Appendix. The effective-wall shift misapplied near the barrier top

Penetration into the gate oxide lowers a channel level that lies far below the barrier top as if a hard wall had been moved a distance δ into the oxide. The attempt in section A.2 applies this rule to levels close to the barrier top and is wrong: it loses a bound level and underestimates the shifts of both the energy and the centroid.

A.1 Model and conventions

The coordinate z is normal to a Si (100)/SiO₂ interface, with the channel at z > 0 and the oxide, on the gate side, at z < 0. An electron is described by an effective-mass envelope ψ(z), with parabolic bands and zero wave vector along the interface. Energies are counted from the silicon band edge at z = 0. In the channel the potential energy is qFz, where q > 0 is the elementary charge and F is a constant field. In the oxide, taken as semi-infinite, it has the constant value U. Both ψ and ψ′/m are continuous at the interface (BenDaniel–Duke conditions), m being the local mass. A level is bound if its energy E lies below U.

The given values are U = 3.1 eV and F = 0.1 V/nm. The masses for motion along z are assumed parameters, m_s = 0.9 mₑ in the channel and m_ox = 0.5 mₑ in the oxide, and are taken to hold at all energies up to U. The numerical results below belong to this model.

The units of length and energy and the reduced variables are

ℓ = [ħ²/(2m_s qF)]^(1/3),  W = qFℓ,  η = E/W,  u = U/W,  r = m_ox/m_s.  (1)

Here ℓ = 0.751 nm, W = 75.1 meV, u = 41.286 and r = 0.556. The solutions that decay away from the interface are

ψ = C Ai(z/ℓ − η) for z > 0,  ψ = C Ai(−η) exp(κz) for z < 0,  (2)

where Ai is the Airy function, C is a normalisation constant and κ = √[2m_ox(U − E)]/ħ. Continuity of ψ′/m fixes the ratio of value to slope on the channel side:

ψ(0)/ψ′(0⁺) = m_ox/(m_s κ) ≡ λ(E) = δ/√(1 − E/U),  δ = (ħ/m_s)√[m_ox/(2U)].  (3)

Since δ/ℓ = √(r/u), the levels are the roots of

R(η) ≡ Ai(−η)/Ai′(−η) = λ/ℓ = √[r/(u − η)].  (4)

The Airy equation Ai″(y) = y Ai(y) gives

dR/dη = −(1 + ηR²).  (5)

Let Ai(−a_n) = 0 and Ai′(−b_n) = 0, with n = 1, 2, … and 0 < b_1 < a_1 < b_2 < a_2 < …. A hard wall (U → ∞) requires R = 0, so its levels are E_n⁰ = a_n W. They scale as F^(2/3), and the Hellmann–Feynman theorem gives their centroids as z_n⁰ = (1/q)∂E_n⁰/∂F = 2a_n ℓ/3. For the levels E_n and centroids z_n at finite U, the shifts are defined by ΔE_n = E_n⁰ − E_n and Δz_n = z_n⁰ − z_n. They are positive when the level drops and the centroid moves towards the gate.

A.2 The wrong attempt

The aim is to find the number of bound levels, and the energy and centroid shift of the highest one. The lines labelled W are wrong as they are used here.

The barrier is high on the scale W, and δ = 0.0871 nm is short on the scale ℓ, with δ/ℓ = 0.116. The attempt takes this as sufficient reason to keep the leading term on each side of (4). By (5), R has slope −1 at each of its zeros, so

R(η) ≈ a_n − η and λ(E) ≈ δ, for every bound level.  (W1)

Equation (4) then becomes a_n − η = δ/ℓ, that is

E_n = a_n W − qFδ,  qFδ = 8.71 meV.  (W2)

The channel wave function becomes Ai[(z + δ)/ℓ − a_n], the hard-wall solution for a wall at z = −δ. Hence

Δz_n = δ, for every bound level.  (W3)

With a_56 = 41.020 and a_57 = 41.509, line (W2) puts level 56 at 3.0713 eV, below the barrier top, and level 57 at 3.1080 eV, above it.

The wrong answer is therefore that the well binds 56 levels, and that the highest lies 28.7 meV below the top, lowered by 8.71 meV and displaced towards the gate by 0.0871 nm.

A.3 The symptom

The answer fails when it is put back into the matching condition. At an eigenvalue, the length ℓR(η) supplied by the channel must equal the length λ(E) demanded by the oxide. At the energy that (W2) gives for n = 1, these lengths are 0.0880 nm and 0.0895 nm, a mismatch of 1.8%. At the energy it gives for n = 56, they are 0.108 nm and 0.905 nm, a mismatch by a factor of 8.4. For that level a continuous ψ has a jump in ψ′/m by the same factor.

A count of nodes exposes the error without solving for any level. By the Sturm oscillation theorem, the number of levels below U equals the number of nodes of the solution at E = U that decays into the channel. In the channel this solution is Ai(z/ℓ − u). It has one node for each a_n < u, which makes 56 nodes. In the oxide κ = 0, and the solution continues as the straight line

ψ(z) = ψ(0) + rψ′(0⁺)z.  (6)

The line vanishes at z = −ℓR(u)/r. Since R(u) = 1.12 is positive, this point lies inside the oxide, at z = −1.51 nm. The solution has 57 nodes in all, so the attempt has lost a bound level.

A.4 The faulty line

The fault is in (W1), in the words "for every bound level". Put s = a_n − η. Integrating (5) as a power series from R = 0 at s = 0, and expanding (3) in E/U, gives

R = s + a_n s³/3 + O(s⁴),  λ = δ[1 + E/(2U) + O(E²/U²)].  (7)

Line (W1) keeps the first term of each series. With s ≈ δ/ℓ = √(r/u), the first term dropped from R has the relative size a_n s²/3 ≈ rE_n⁰/(3U). The first term dropped from λ has the relative size E/(2U). Both are governed by the ratio of the level energy to the barrier height. The attempt checked that 1/u is small, whereas the expansion parameter is a_n/u. This is 0.0566 for n = 1 and 0.994 for n = 56.

Both halves of (W1) break down near the top. The oxide tail lengthens as κ tends to zero, and λ diverges at E = U, so that the boundary condition turns into zero slope at the interface. In the channel, the local wave number at the interface is k = √η/ℓ, and the length δ spans a phase kδ = √(rE/U). For level 56 this phase is 0.74 rad, over which the attempt has replaced an oscillating function by its tangent.

A.5 The mended derivation

Counting the levels. The potential energy is nowhere negative, so every level has η > 0. There (5) shows that R decreases between its poles. It is negative below b_1, falls from +∞ to 0 as η runs from b_n to a_n, and is negative again between a_n and b_(n+1). The right side of (4) is positive, increases with η and diverges at η = u. Equation (4) therefore has one root for each b_n < u and no others, and this root obeys

b_n < η_n < min(a_n, u),  so that  0 < ΔE_n < (a_n − b_n)W.  (8)

Since b_57 = 41.264 is below u and b_58 = 41.752 is above it, there are 57 bound levels, in agreement with the count of nodes.

The bound (8) also rules out a partial repair in which λ(E) is restored but the tangent approximation to R is kept. That would give ΔE_n = qFλ(E_n), whose self-consistent solution for n = 56 is 55.7 meV. The upper bound for this level is 18.5 meV.

Energy shift. As η goes from a_n down to η_n, R grows from 0 to λ/ℓ. Equation (5) then gives s = ∫dR/(1 + ηR²), taken between these limits. For s ≪ a_n, the factor η under the integral can be held at η_n, with the result s = arctan(√η_n λ/ℓ)/√η_n. With x = E_n/U one has √η_n λ/ℓ = √[rx/(1 − x)] and √η_n δ/ℓ = √(rx), and therefore

ΔE_n ≈ qFδ g(x),  g(x) = arctan√[rx/(1 − x)] / √(rx).  (9)

This implicit equation for E_n does not require x to be small. The limits of g are

g(x) = 1 + (1/2 − r/3)x + O(x²) for x → 0,  g(1) = π/(2√r).  (10)

The first also follows from equating ℓR and λ in (7). The second shows that the energy shift stays finite at the barrier top, because the arctangent saturates at π/2 while λ diverges. For the assumed masses g(1) = 2.11.

Weight in the oxide. The function Ai′(y)² − y Ai(y)² has the derivative −Ai(y)², so the channel contributes C²ℓ[Ai′(−η)² + η Ai(−η)²] to the norm of (2). The oxide contributes C²Ai(−η)²/(2κ), and κℓ = r/R by (3) and (4). The probability of finding the electron in the oxide is thus

P = [R³/(2r)] / [1 + ηR² + R³/(2r)],  (11)

evaluated at η = η_n, where R = √[r/(u − η_n)].

Centroid. Split the centroid as z_n = z₊ + z₋, the two parts being the integrals of z|ψ|² over the channel and over the oxide. The exponential tail gives z₋ = −P/(2κ). The field enters the Hamiltonian in the channel and U enters it in the oxide, so the Hellmann–Feynman theorem gives ∂E_n/∂F = qz₊ and ∂E_n/∂U = P. At fixed masses E_n = Wη_n(U/W) with W ∝ F^(2/3), which implies F ∂E_n/∂F = (2/3)(E_n − U ∂E_n/∂U). Consequently

z₊ = 2(E_n − UP)/(3qF),  z_n = z₊ − P/(2κ).  (12)

Deep levels. For E_n ≪ U and rE_n ≪ U, equation (9) gives ΔE_n ≈ qFδ. Also R ≈ δ/ℓ, and (11) reduces to P ≈ qFδ/(2U). In (12) the lowering of the level then contributes 2δ/3 to Δz_n, and the term UP contributes δ/3. The term P/(2κ) is of relative order u^(−3/2). To first order,

ΔE_n = qFδ,  Δz_n = δ,  for E_n ≪ U and (m_ox/m_s)E_n ≪ U.  (13)

This is the effective-wall rule, with its range of validity for a constant channel field and a flat barrier.

Levels near the top. If U is reduced so that u approaches b_n from above, then κ → 0, R → ∞ and, by (11), P → 1. The term P/(2κ) in (12) grows without bound while ΔE_n stays within the limit (8). A displaced hard wall gives ΔE_n = qFΔz_n whatever the displacement, so no choice of wall position reproduces both shifts in this limit.

A.6 Size of the error

The table lists roots of (4), with P from (11) and the centroid from (12). The attempt predicts the value 1 in the two columns ΔE_n/(qFδ) and Δz_n/δ at every n. The column g(x) is the closed form (9), evaluated at the root, for comparison with the column before it.

n | E_n (eV) | x = E_n/U | ΔE_n/(qFδ) | g(x) | Δz_n/δ | P (%)
1 | 0.1667 | 0.0538 | 1.017 | 1.017 | 1.03 | 0.148
20 | 1.5315 | 0.4940 | 1.211 | 1.212 | 1.41 | 0.252
40 | 2.4455 | 0.7889 | 1.456 | 1.456 | 2.09 | 0.469
56 | 3.0633 | 0.9882 | 1.922 | 1.923 | 6.80 | 2.25
57 | 3.0987 | 0.9996 | 2.069 | 2.071 | 32.3 | 11.0

For the ground level, the first-order rule falls short of the energy shift by 1.7% and of the centroid shift by 2.9%.

Level 56, which the attempt took for the highest, is lowered by 16.7 meV instead of 8.71 meV. Its centroid moves by 0.593 nm instead of 0.0871 nm. The attempt falls short of these shifts by 48% and 85%.

The highest bound level is level 57. It lies 1.30 meV below the barrier top, where the attempt placed it 8.02 meV above. The error of 9.31 meV is 26% of the distance to level 56. The amplitude of level 57 decays into the oxide over 1/κ = 7.67 nm, and its centroid is displaced by 2.82 nm, or 32 times δ.

The plot below shows ΔE_n/(qFδ) and Δz_n/δ against the depth U − E of the level below the barrier top, for U = 3.1 eV, F = 0.1 V/nm and the assumed masses. The points are the five tabulated levels, from n = 57 on the left to n = 1 on the right, and the curves follow from (9), (11) and (12) with the energy treated as continuous. Both ratios are close to the effective-wall value 1 only for the deepest levels; towards the top the energy ratio levels off near g(1) = 2.11, while the centroid ratio keeps growing.

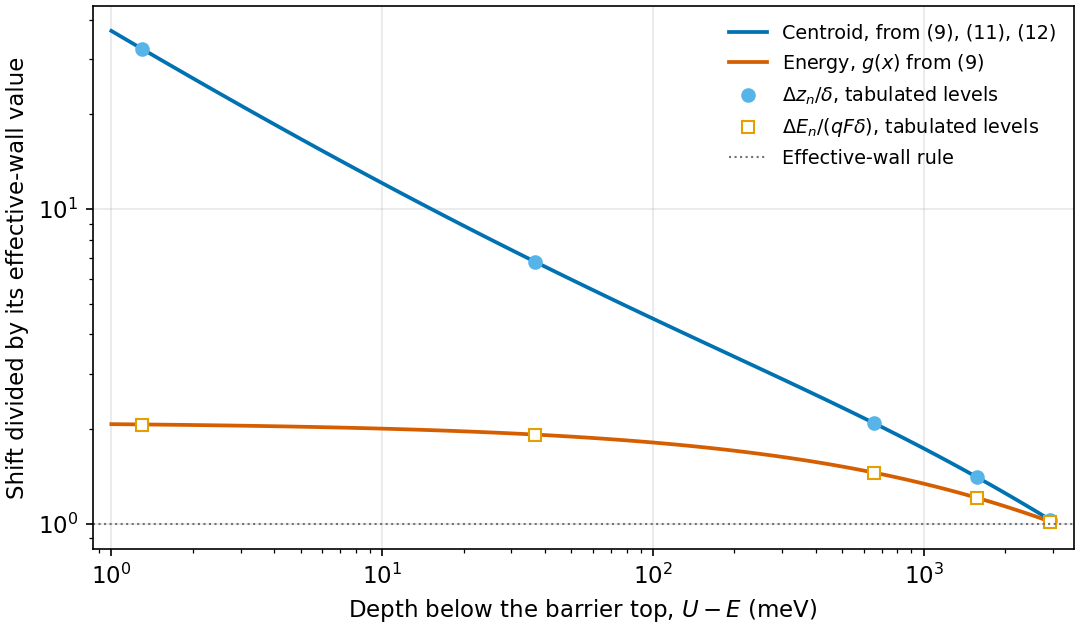

The centroid error carries over to the gate capacitance through the oxide-equivalent distance between the charge and the gate. Let the gate lie at z = −t_ox, far beyond the tail, and let ε_s and ε_ox be the relative permittivities of channel and oxide. By Gauss's law, a charge sheet at z is at the equivalent distance t_ox + (ε_ox/ε_s)z if z > 0, and t_ox + z if z < 0. Averaging over |ψ|² shows that penetration reduces this distance, for charge held in level n, by

Δt_n = (ε_ox/ε_s)(z_n⁰ − z₊) − z₋,  (14)

which becomes (ε_ox/ε_s)δ under the conditions of (13). With the compiled value ε_s = 11.7 for silicon (300 K, Ioffe Institute) and an assumed ε_ox = 3.9, the effective-wall rule gives 0.0290 nm for every level. Equation (14) gives 0.0300 nm for the ground level, 0.208 nm for level 56 and 1.22 nm for level 57.